# Energy balance of an excited solute in a solvent

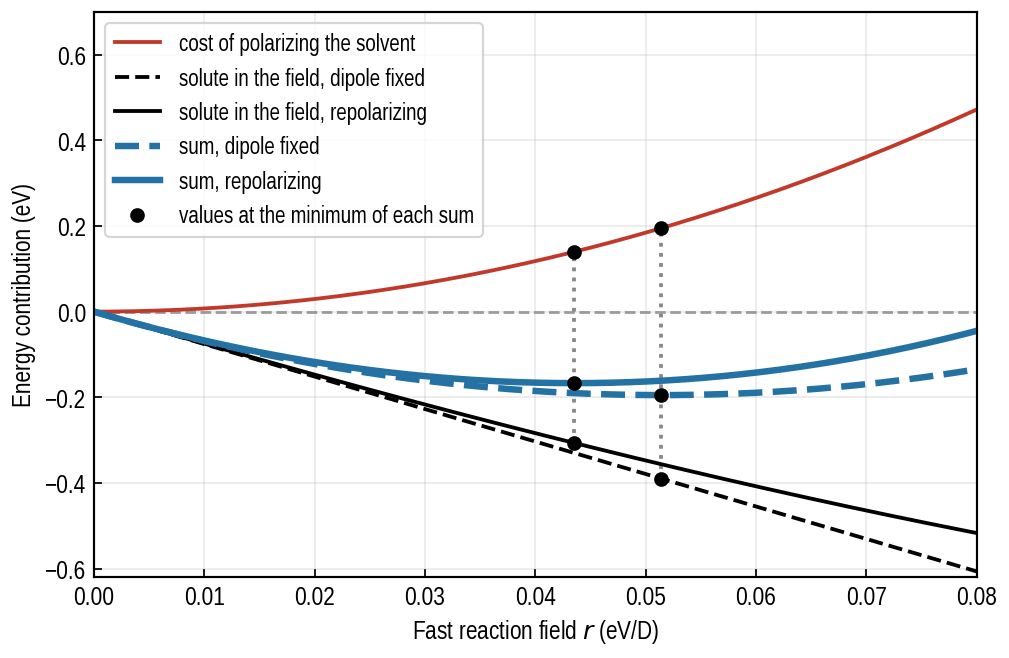

A model solute with two electronic levels, 2.06 eV apart, has just been excited. The slow part of the solvent is frozen. The fast part builds up a field $r$, at a cost $r^2/(2g)$, where $g$ is a constant. The black curves show the solute's energy change as this field acts on $\Delta\mu$, the excited-state dipole minus the original ground-state dipole. Their slope is $-\Delta\mu$. In the dashed case $\Delta\mu$ is held fixed; in the solid case the excited state adapts to the field.

## Questions

1. Go to the minimum of the dashed blue curve. What fraction of the solute's energy gain is spent on polarizing the solvent? Show that this fraction doesn't depend on $g$ or $\Delta\mu$.
2. Go to the minimum of the solid blue curve. Find $\Delta\mu$ there, using only the dot on the red curve directly above this minimum.
3. The solid black curve is the sum of $-r\,\Delta\mu(r)$ and the change in the solute's own internal energy. Find this internal change at the same minimum. What does its sign tell you about the level being mixed in, and roughly how much of that level is present?

## Solution

**1.** The dots on the right-hand dotted line give a cost of about 0.195 eV and a gain of about 0.39 eV, so the fraction is one half. At the minimum the slopes of cost and gain cancel: $r/g=\Delta\mu$. The cost is then

$$\frac{r^2}{2g}=\tfrac12\,r\,\Delta\mu ,$$

half the gain $r\,\Delta\mu$, for any $g$ and $\Delta\mu$. A parabola balanced against a straight line always returns half.

**2.** The slopes cancel here too, and the red parabola has slope $r/g = 2\times\text{cost}/r$. The dot on the red curve lies at 0.14 eV and $r\approx0.0435$ eV/D, so

$$\Delta\mu\approx\frac{2\times0.14}{0.0435}\approx6.4\ \text{D}.$$

The straight dashed line gives $0.39/0.0515\approx7.6$ D, so adapting has cost the excited state more than 1 D.

**3.** The interaction with the field is $-r\,\Delta\mu=-2\times0.14=-0.28$ eV. The dot on the solid black curve lies at about $-0.31$ eV, which leaves

$$-0.31+0.28=-0.03\ \text{eV},$$

uncertain by about 0.01 eV. The internal energy has *fallen*. A ground state can't do this, because any distortion raises its internal energy. An excited state can, by mixing in a level below it, and here the only other level is the ground state.

Its weight is about $0.03/2.06\approx0.015$, or between one and two percent. So small a weight can change the dipole by more than 1 D because the dipole responds to the mixing *amplitude*, $\sqrt{0.015}\approx0.12$, while the internal energy responds to its square.